# Growth-rate error under pyrometer control

## Question

A wafer in a chemical vapour deposition reactor is heated under the control of a single-wavelength pyrometer. The instrument is set to the emissivity $\varepsilon_s$, while the viewed face has the true spectral emissivity $\varepsilon$. The film grows at an activated rate with activation energy $E$.

(a) Find the true wafer temperature $T$ when the controller holds the apparent temperature $T_a$. **[5 marks]**

(b) Show that the growth rate differs from its intended value by the factor $(\varepsilon_s/\varepsilon)^{E/h\nu}$, where $h\nu$ is the photon energy of the pyrometer. **[4 marks]**

(c) Derive the same law from small changes, and explain why the temperature drops out. **[3 marks]**

(d) Find the factor when Planck's law replaces Wien's law. **[3 marks]**

(e) Find $\varepsilon_s/\varepsilon$ for an oxide-covered wafer when the instrument is set for a bare one. **[5 marks]**

(f) Evaluate the error for SiGe growth with the pyrometer at a vacuum wavelength of 1000 nm. **[4 marks]**

## Premises and conventions

1. The pyrometer responds to a narrow band around the frequency $\nu$. Its signal is proportional to the spectral radiance leaving the wafer along the line of sight, with a known constant $K$.
2. The wafer's own emission is the sole source of the signal. Reflected light from lamps and walls is absent or has been subtracted.
3. The wafer has one temperature $T$ throughout, and the controller has reached a steady state in which the displayed temperature equals the set value $T_a$.
4. Emission follows Wien's law in parts (a) to (c). Part (d) replaces this premise.
5. The growth rate is $G(T)=A\,e^{-E/kT}$. The prefactor $A$ and the energy $E$ are constant between $T$ and $T_a$, and gas composition, pressure and flow are held fixed.

All temperatures are absolute, and $k$ is Boltzmann's constant. The energy $E$ is counted per elementary event, like $h\nu$; a molar activation energy must first be divided by Avogadro's constant. The emissivity $\varepsilon$ is the value at frequency $\nu$, in the viewing direction and at the true temperature.

## (a) True temperature

Planck's law gives the black-body radiance per unit frequency as

$$B_\nu(T)=\frac{2h\nu^3}{c^2}\,\frac{1}{e^{h\nu/kT}-1}.$$

Wien's law follows by dropping the 1 in the denominator:

$$B_\nu^{W}(T)=\frac{2h\nu^3}{c^2}\,e^{-h\nu/kT}.$$

The wafer emits $\varepsilon$ times this radiance, so the measured signal is

$$S=K\,\varepsilon\,\frac{2h\nu^3}{c^2}\,e^{-h\nu/kT}.$$

The instrument interprets the same signal with its own emissivity setting. The apparent temperature is therefore defined by

$$S=K\,\varepsilon_s\,\frac{2h\nu^3}{c^2}\,e^{-h\nu/kT_a}.$$

Equating the two expressions cancels $K$ and the frequency prefactor:

$$\varepsilon\,e^{-h\nu/kT}=\varepsilon_s\,e^{-h\nu/kT_a}. \tag{1}$$

Taking logarithms and dividing by $h\nu/k$ gives

$$\boxed{\frac1T=\frac1{T_a}+\frac{k}{h\nu}\ln\frac{\varepsilon}{\varepsilon_s}} \tag{2}$$

A positive, finite $T$ requires the right-hand side to be positive, which means $\varepsilon_s e^{-h\nu/kT_a}<\varepsilon$.

The sign follows from the logarithm. If $\varepsilon>\varepsilon_s$, then $1/T>1/T_a$ and the wafer is colder than displayed. The face emits more strongly than the instrument supposes, so the set signal is reached at a lower temperature.

## (b) Growth-rate factor

The intended rate is $G(T_a)$ and the actual rate is $G(T)$. By premise 5 the prefactor cancels in their ratio:

$$\frac{G(T)}{G(T_a)}=\exp\left[-\frac{E}{k}\left(\frac1T-\frac1{T_a}\right)\right].$$

Inserting equation (2) gives

$$\frac{G(T)}{G(T_a)}=\exp\left[-\frac{E}{h\nu}\ln\frac{\varepsilon}{\varepsilon_s}\right].$$

Since $-\ln(\varepsilon/\varepsilon_s)=\ln(\varepsilon_s/\varepsilon)$, this is

$$\boxed{F\equiv\frac{G(T)}{G(T_a)}=\left(\frac{\varepsilon_s}{\varepsilon}\right)^{E/h\nu}} \tag{3}$$

Three consequences can be read from equation (3):

- For a given emissivity ratio, $F$ does not depend on the set temperature.
- If $E=h\nu$, the growth rate is inversely proportional to the true emissivity.
- Doubling the wavelength halves $h\nu$ and doubles the exponent. At the same emissivity ratio the factor $F$ is then replaced by $F^2$.

## (c) The same law from small changes

Let the true emissivity change by $d\varepsilon$ while the controller holds the signal constant. The logarithm of the signal contains the variable part $\ln\varepsilon-h\nu/kT$, so

$$\frac{d\varepsilon}{\varepsilon}+\frac{h\nu}{kT^2}\,dT=0,
\qquad
dT=-\frac{kT^2}{h\nu}\,\frac{d\varepsilon}{\varepsilon}.$$

The growth law responds to this temperature change by

$$d\ln G=\frac{E}{kT^2}\,dT=-\frac{E}{h\nu}\,\frac{d\varepsilon}{\varepsilon}. \tag{4}$$

The factor $kT^2$ in the temperature error cancels the factor $1/kT^2$ in the growth sensitivity. This happens because signal and growth rate are both exponentials in $1/T$, and it is why the temperature drops out.

At $\varepsilon=\varepsilon_s$ the true and apparent temperatures agree. Integrating equation (4) from there to the actual emissivity gives

$$\ln\frac{G(T)}{G(T_a)}=-\frac{E}{h\nu}\int_{\varepsilon_s}^{\varepsilon}\frac{d\varepsilon'}{\varepsilon'}=\frac{E}{h\nu}\ln\frac{\varepsilon_s}{\varepsilon},$$

which is equation (3) again.

## (d) Factor with Planck's law

Let both the emission and the instrument's conversion to temperature now follow Planck's law. Define

$$x=\frac{h\nu}{kT},\qquad x_a=\frac{h\nu}{kT_a},\qquad s=\frac{\varepsilon_s}{\varepsilon},\qquad p=\frac{E}{h\nu}.$$

Equality of the signals now reads

$$\frac{\varepsilon}{e^x-1}=\frac{\varepsilon_s}{e^{x_a}-1}.$$

Solving for $e^x$ gives

$$e^x=1+\frac{e^{x_a}-1}{s}=\frac{e^{x_a}}{s}\left[1+(s-1)e^{-x_a}\right].$$

Since $E/kT=px$ and $E/kT_a=px_a$, the growth ratio is $F_P=e^{-p(x-x_a)}$. Hence

$$\boxed{F_P=s^p\left[1+(s-1)e^{-x_a}\right]^{-p}} \tag{5}$$

The first factor is the Wien result, and the bracket contains the whole correction. The bracket tends to 1 as $x_a\to\infty$ at fixed $s$ and $p$, which recovers equation (3).

## (e) Emissivity ratio of an oxide-covered wafer

The pyrometer views the back face at normal incidence. This face carries an oxide of thickness $d$, while SiGe grows on the front face and leaves the viewed face unchanged. The model uses these optical premises:

- The ambient has index 1.
- The oxide is lossless and has real index $n_1$.
- The wafer's index is taken as the real number $n_2$ in the boundary conditions, and all light entering the wafer is absorbed before it can return.
- The interfaces are flat and parallel.

By Kirchhoff's law, the spectral emissivity in the viewing direction equals the absorptance for light arriving along that direction. With the premises above, this absorptance is the fraction of incident flux that enters the wafer.

Use the time factor $e^{-i\omega t}$ and measure magnetic amplitudes in units for which a forward wave in index $n$ has magnetic amplitude $n$ times its electric amplitude. Let the transmitted electric amplitude at the oxide–wafer interface be 1, so the magnetic amplitude there is $n_2$. The one-way phase across the oxide is

$$\delta=\frac{2\pi n_1d}{\lambda}.$$

Inside the oxide, the forward and backward electric amplitudes at the lower interface are $\tfrac12(1+n_2/n_1)$ and $\tfrac12(1-n_2/n_1)$. Carrying them back to the upper interface multiplies them by $e^{-i\delta}$ and $e^{i\delta}$. The total fields there are

$$\mathcal E=\cos\delta-i\frac{n_2}{n_1}\sin\delta,\qquad
\mathcal H=n_2\cos\delta-i\,n_1\sin\delta.$$

In the ambient, $\mathcal E$ is the sum of the incident and reflected electric amplitudes, and $\mathcal H$ is their difference. The incident amplitude is therefore

$$\mathcal E_i=\frac{\mathcal E+\mathcal H}{2}
=\frac12\left[(1+n_2)\cos\delta-i\left(n_1+\frac{n_2}{n_1}\right)\sin\delta\right].$$

Flux is proportional to the index times the squared electric amplitude. The fraction entering the wafer is $n_2/|\mathcal E_i|^2$, so

$$\varepsilon=\frac{4n_2}{(1+n_2)^2\cos^2\delta+(n_1+n_2/n_1)^2\sin^2\delta}. \tag{6}$$

The bare wafer has $d=0$, which gives the instrument setting

$$\varepsilon_s=\frac{4n_2}{(1+n_2)^2}.$$

Dividing the two emissivities yields

$$\boxed{\frac{\varepsilon_s}{\varepsilon}=1-(1-q)\sin^2\delta,\qquad
q=\left[\frac{n_1^2+n_2}{n_1(1+n_2)}\right]^2} \tag{7}$$

To find the sign of $1-q$, compare the denominator and numerator inside the square:

$$n_1(1+n_2)-(n_1^2+n_2)=(n_1-1)(n_2-n_1).$$

For $1<n_1<n_2$ this difference is positive, so $q<1$. The oxide then raises the emissivity wherever $\sin\delta\ne0$. By equations (2) and (3), the wafer runs colder than displayed and, for $E>0$, the film grows more slowly than intended.

## (f) Numerical illustration

The set temperature is 873 K, the back-face oxide is 150 nm thick, and the intended SiGe thickness is 40 nm. The model assumes an activation energy of 2.0 eV, an oxide index of 1.45 and a wafer index of 3.7. The results below belong to this model.

**Photon energy and exponent.** The photon energy is $h\nu=hc/\lambda$ = 1.240 eV. The exponent is $p=E/h\nu$ = 1.613.

**Emissivities.** The phase is $\delta$ = 1.367 rad. The bare-wafer setting is $\varepsilon_s$ = 0.6700, and equation (6) gives the true value $\varepsilon$ = 0.9100. Their ratio is $s=\varepsilon_s/\varepsilon$ = 0.7362.

**Temperature.** Equation (2) gives $T$ = 857.1 K. The wafer is 15.9 K colder than the controller displays.

**Growth rate.** Equation (3) gives

$F=s^p$ = **0.610**.

The growth rate is 39.0 per cent below its intended value. Because $p>1$ and $s<1$, the growth factor lies below the emissivity ratio itself.

The oxide thickness $d$ is varied in the figure, which shows $\varepsilon_s/\varepsilon$ and $F$ at a fixed wavelength of 1000 nm, an activation energy of 2.0 eV and indices $n_1$ = 1.45 and $n_2$ = 3.7. Both curves fall from 1 for the bare wafer to a minimum at the quarter-wave thickness $\lambda/4n_1$ = 172 nm, where $F$ = 0.595, and return to 1 at twice that thickness. The example lies close to this minimum, so its growth error is nearly the largest that an oxide of any thickness can cause in this model.

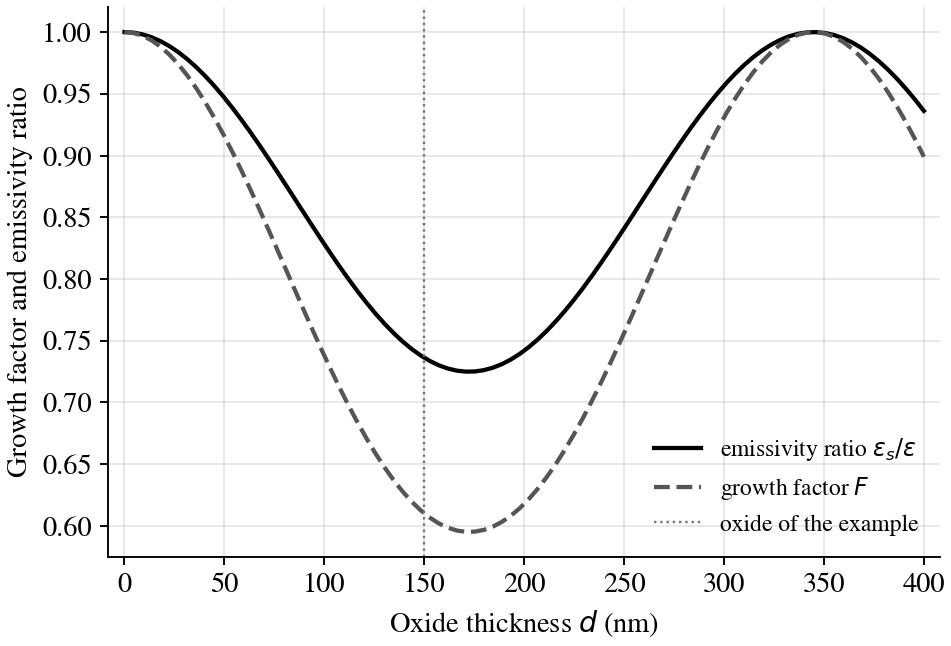

**Thickness.** With a constant rate and the deposition time chosen for $G(T_a)$, the film reaches 24.4 nm instead of 40 nm. Reaching the intended thickness at the actual rate takes $1/F$ = 1.64 times the planned deposition time.

**Check of Wien's law.** Here $x_a$ = 16.48. Equation (5) changes the growth factor by a relative amount of 3.0 × 10⁻⁸, so the Wien result stands at the precision quoted.